## Beam and background density in a sampled gas

A mass spectrometer samples a gas through an orifice. Its ionizer sees molecules that arrive straight from the orifice, the beam, and molecules of the same species that have already struck a surface of the chamber, the background. The problems below derive the ratio of the two densities and use it to calibrate a beam chopper with N₂.

**Conventions and premises.**

- The source gas has number density $n_0$, temperature $T_0$, molecular mass $m$ and an isotropic Maxwellian velocity distribution. Its density is held constant.
- The orifice is a circular hole of radius $r$ and area $A=\pi r^2$ in a wall of zero thickness. It is small compared with the mean free path in the source, so that molecules cross it without collisions.
- The ionizer is a small region on the orifice axis at distance $L\gg r$. Flight through the chamber is free of collisions between molecules.
- One chamber of volume $V$ holds orifice and ionizer. Its pump removes molecules at the rate $Sn$, where $n$ is the background density and $S$ is the pumping speed, a volume per time, for the gas at the chamber temperature $T_b$.
- Each beam molecule strikes a surface before it can be pumped. It then joins a background that is uniform, isotropic and Maxwellian at $T_b$. The species is stable: surfaces neither consume nor produce it.

The symbol $n_d$ denotes the direct beam density at the ionizer and $n_b$ the steady background density supplied by the beam.

### Problem 1: The rate of effusion

Find the number of molecules per time, $\dot N$, that pass from the source into the chamber.

**Solution.** With $a=\sqrt{2k_BT_0/m}$, the normalized speed distribution in the source is

$$F(v)=\frac{4}{\sqrt{\pi}\,a^3}\,v^2e^{-v^2/a^2},\qquad \bar v=\int_0^\infty vF(v)\,dv=\frac{2a}{\sqrt\pi}=\sqrt{\frac{8k_BT_0}{\pi m}} .$$

Molecules with speeds in $dv$ and directions in the solid angle $d\Omega$ have density $n_0F(v)\,dv\,d\Omega/4\pi$. If their direction makes the angle $\theta$ with the axis, those that cross $A$ in a time $dt$ fill an oblique cylinder of volume $Av\cos\theta\,dt$. Hence

$$d\dot N=\frac{n_0A}{4\pi}\,vF(v)\cos\theta\,dv\,d\Omega. \tag{1}$$

The integral over the forward hemisphere is

$$\frac{1}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac14 ,$$

and the integral over speed gives $\bar v$. The result is

$$\dot N=\tfrac14 n_0\bar vA. \tag{2}$$

### Problem 2: The beam density on the axis

Find $n_d$ at distance $L$. Then find the leading correction for the finite radius of the orifice.

**Solution.** On the axis $\cos\theta=1$. An area $dA'$ perpendicular to the axis at distance $L$ subtends the solid angle $dA'/L^2$ at the orifice. By (1), the molecules with speeds in $dv$ therefore carry the flux

$$d\Gamma=\frac{n_0A}{4\pi L^2}\,vF(v)\,dv .$$

Flux is density times speed, so each speed group contributes the density $d\Gamma/v$. The factor $v$ cancels, and the normalization of $F$ leaves

$$n_d=\frac{n_0A}{4\pi L^2}. \tag{3}$$

At fixed $n_0$ this density contains neither the mass nor the temperature. Faster molecules leave the source at a higher rate and spend a shorter time in a given length of the beam, and the two effects cancel.

For the finite disc, take a ring of radius $\rho$ and area $2\pi\rho\,d\rho$. Its distance from the ionizer is $s=\sqrt{L^2+\rho^2}$, and $\cos\theta=L/s$. The same argument gives a contribution $n_0\cos\theta\,(2\pi\rho\,d\rho)/(4\pi s^2)$, so that

$$n_d=\frac{n_0}{2}\int_0^r\frac{L\rho\,d\rho}{(L^2+\rho^2)^{3/2}}
=\frac{n_0}{2}\left(1-\frac{L}{\sqrt{L^2+r^2}}\right).$$

The bracket times $2\pi$ is the solid angle $\Omega$ of the orifice seen from the ionizer, hence $n_d=n_0\Omega/4\pi$. Expansion in $r/L$ gives

$$n_d=\frac{n_0A}{4\pi L^2}\left(1-\frac{3r^2}{4L^2}+\dots\right),$$

which returns (3) in the limit $r/L\to0$.

### Problem 3: The background density

The source is opened at $t=0$ to a chamber that contains none of the species. Find the background density as a function of time and its steady value. Include the molecules that return through the orifice, and neglect the flight time of the beam to its first surface.

**Solution.** The background gains $\dot N$ molecules per time. It loses $Sn$ to the pump. It also effuses back through the orifice at the rate $C_bn$, where (2), applied to the chamber gas, gives

$$C_b=\tfrac14\bar v_bA,\qquad \bar v_b=\sqrt{\frac{8k_BT_b}{\pi m}} .$$

The balance is

$$V\frac{dn}{dt}=\dot N-(S+C_b)\,n .$$

With $n(0)=0$ its solution is

$$n(t)=\frac{\dot N}{S+C_b}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{S+C_b}. \tag{4}$$

The steady value follows for $t\gg\tau$:

$$n_b=\frac{n_0\bar vA}{4(S+C_b)}. \tag{5}$$

The steady value does not depend on the flight time that was neglected: in a steady state, molecules reach the surfaces at the rate at which they enter the chamber.

### Problem 4: The ratio

Find $n_d/n_b$. State which temperature enters and how the ratio depends on the orifice area.

**Solution.** Division of (3) by (5) cancels $n_0$ and the factor $A/4$:

$$\frac{n_d}{n_b}=\frac{S+C_b}{\pi\bar vL^2}.$$

For $C_b\ll S$ this becomes

$$\boxed{\;\frac{n_d}{n_b}=\frac{S}{\pi\bar vL^2}\;} \tag{6}$$

The speed $\bar v$ belongs to the source temperature $T_0$, because it comes from the rate of effusion. The chamber temperature enters through the value of $S$, which is defined for the gas at $T_b$. Equation (6) thus holds for unequal temperatures too, if each quantity is taken at its own temperature. For $T_b=T_0$ a single mean speed describes both gases, and the ratio with return flow included is

$$\frac{n_d}{n_b}=\frac{S}{\pi\bar vL^2}+\frac{A}{4\pi L^2}.$$

The first term is independent of the area. The second is the return flow, and it equals $n_d/n_0$. In the regime of (6), a larger orifice raises beam and background by the same factor. The ratio can be raised by a larger pumping speed or a shorter distance. Beam and background are equal at

$$L_1=\sqrt{\frac{S}{\pi\bar v}}. \tag{7}$$

### Problem 5: What a chopper reads

An opaque blade between orifice and ionizer can block the line of sight. In its open position the chopper leaves a fraction $\eta$ of the direct density at the ionizer, since its edges may hide part of the orifice. Three steady count rates are taken:

- $I_o$ with the source filled and the chopper open;
- $I_c$ with the source filled and the chopper closed;
- $I_0$ with the source kept empty and the orifice still open to it.

The count rate is $K$ times the density in the ionizer, with the same $K$ for beam and background. Express $\eta$ by the three rates.

**Solution.** Let $n_r$ be the residual density of the species that a constant leak maintains in the chamber. The balance of Problem 3 is linear in density, so $n_r$ and $n_b$ add.

The blade does not change $n_b$. The molecules it stops strike its surface and join the background there, while in the open position they do so at another surface. The steady gain is $\dot N$ in both positions. Therefore

$$I_o=K(n_r+n_b+\eta n_d),\qquad I_c=K(n_r+n_b),\qquad I_0=Kn_r .$$

The differences are $D=I_o-I_c=K\eta n_d$ and $B=I_c-I_0=Kn_b$. Their quotient removes $K$, and (6) supplies the density ratio:

$$\eta=\frac{D}{B}\,\frac{n_b}{n_d}=\frac{I_o-I_c}{I_c-I_0}\;\frac{\pi\bar vL^2}{S}. \tag{8}$$

Neither the source density nor the orifice area is needed.

### Problem 6: Calibration with N₂

N₂ of mass 28.0 amu fills the source at 1 Pa. Source and chamber are at 300 K. The orifice diameter is 0.2 mm, the distance is $L=$ 5 cm, the pumping speed for N₂ is 0.3 m³/s and the chamber volume is 0.02 m³. The count rates are $I_o=$ 10920 s⁻¹, $I_c=$ 10200 s⁻¹ and $I_0=$ 200 s⁻¹. To test the premise of effusion, model the molecules as hard spheres with an assumed collision cross section of 0.4 nm².

(a) Find the two densities and their ratio, also for an orifice of twice the diameter. (b) Find $\eta$. (c) Each rate is counted for the same time $t$. Find the $t$ for which the counting statistics give $\eta$ a relative standard deviation of 1 %.

**Solution.** (a) The source density is $n_0=p_0/k_BT_0=$ 2.41 × 10¹⁴ cm⁻³, and the mean speed is $\bar v=$ 476 m/s. In the hard-sphere model the mean free path in the source, $1/(\sqrt2\,n_0\sigma)$, is 7.32 mm. This is more than ten times either orifice diameter. Equations (3) and (5) give:

| Orifice diameter (mm) | $n_d$ (cm⁻³) | $n_b$ (cm⁻³) | $n_d/n_b$ |
|---|---|---|---|
| 0.2 | 2.41 × 10⁸ | 3.01 × 10⁹ | 0.0802 |
| 0.400 | 9.66 × 10⁸ | 1.20 × 10¹⁰ | 0.0802 |

Both densities grow fourfold to the printed accuracy, and the ratio stays at the value 0.0802 of (6). The return flow through the smaller orifice is a fraction $C_b/S=$ 1.2 × 10⁻⁵ of the pumped flow, which justifies (6) here. The background exceeds the beam, since the ionizer lies beyond the distance $L_1=$ 1.42 cm of (7).

How close to the orifice must the ionizer be for the beam to exceed the background? The plot shows both densities against $L$ for N₂ at 1 Pa and 300 K, with an orifice diameter of 0.2 mm and a pumping speed of 0.3 m³/s. The beam density falls as $1/L^2$ while the background stays constant, so the beam is the larger of the two only at distances below $L_1=$ 1.42 cm.

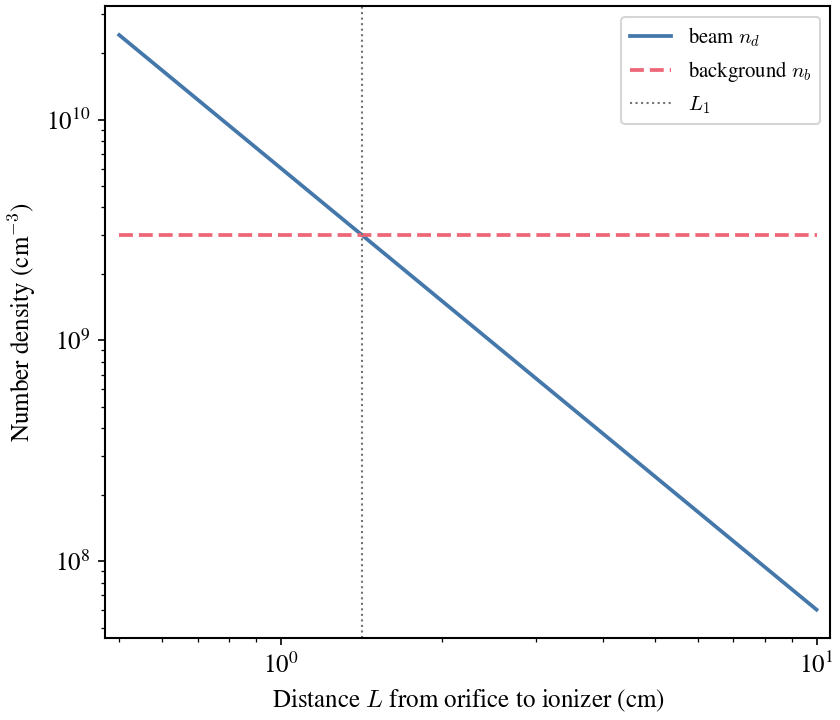

(b) The differences are $D=$ 720 s⁻¹ and $B=$ 10000 s⁻¹. Their quotient is 0.0720, and (8) gives

$\eta=$ 0.898.

If the residual N₂ were ignored and $I_c$ used in place of $B$, the result would be 0.880, which is too low.

The rates must be steady. The time constant (4) is $\tau=$ 66.7 ms. After a wait of $10\tau$, or 0.667 s, a departure of the background from its steady value has shrunk by the factor $e^{-10}$.

(c) Treat the three counts as independent Poisson variables, and $S$, $\bar v$ and $L$ as known. A rate $I$ counted for a time $t$ has variance $I/t$. From (8),

$$\frac{\partial\ln\eta}{\partial I_o}=\frac1D,\qquad
\frac{\partial\ln\eta}{\partial I_c}=-\left(\frac1D+\frac1B\right),\qquad
\frac{\partial\ln\eta}{\partial I_0}=\frac1B .$$

To first order in the fluctuations, the relative variance is

$$\frac{\sigma_\eta^2}{\eta^2}=\frac1t\left[\frac{I_o}{D^2}+I_c\left(\frac1D+\frac1B\right)^2+\frac{I_0}{B^2}\right].$$

Setting the left side to the square of the required relative deviation gives $t=$ 437 s for each rate.

The factor $\eta$ describes which straight lines from orifice to ionizer pass the chopper, so it does not depend on molecular speed or mass. For a radical X sampled through the same orifice, with chopper and ionizer in the same places and a background that is equal in the two chopper positions, the difference of the open and closed rates is

$$D_X=K_X\,\eta\,\frac{n_{0,X}A}{4\pi L^2}.$$

Here $n_{0,X}$ is the radical density in the source and $K_X$ the sensitivity of the ionizer to X. Division by the same expression for N₂ cancels $\eta$, $A$ and $L$:

$$\frac{n_{0,X}}{n_{0,\mathrm{N_2}}}=\frac{D_X}{D_{\mathrm{N_2}}}\,\frac{K_{\mathrm{N_2}}}{K_X}.$$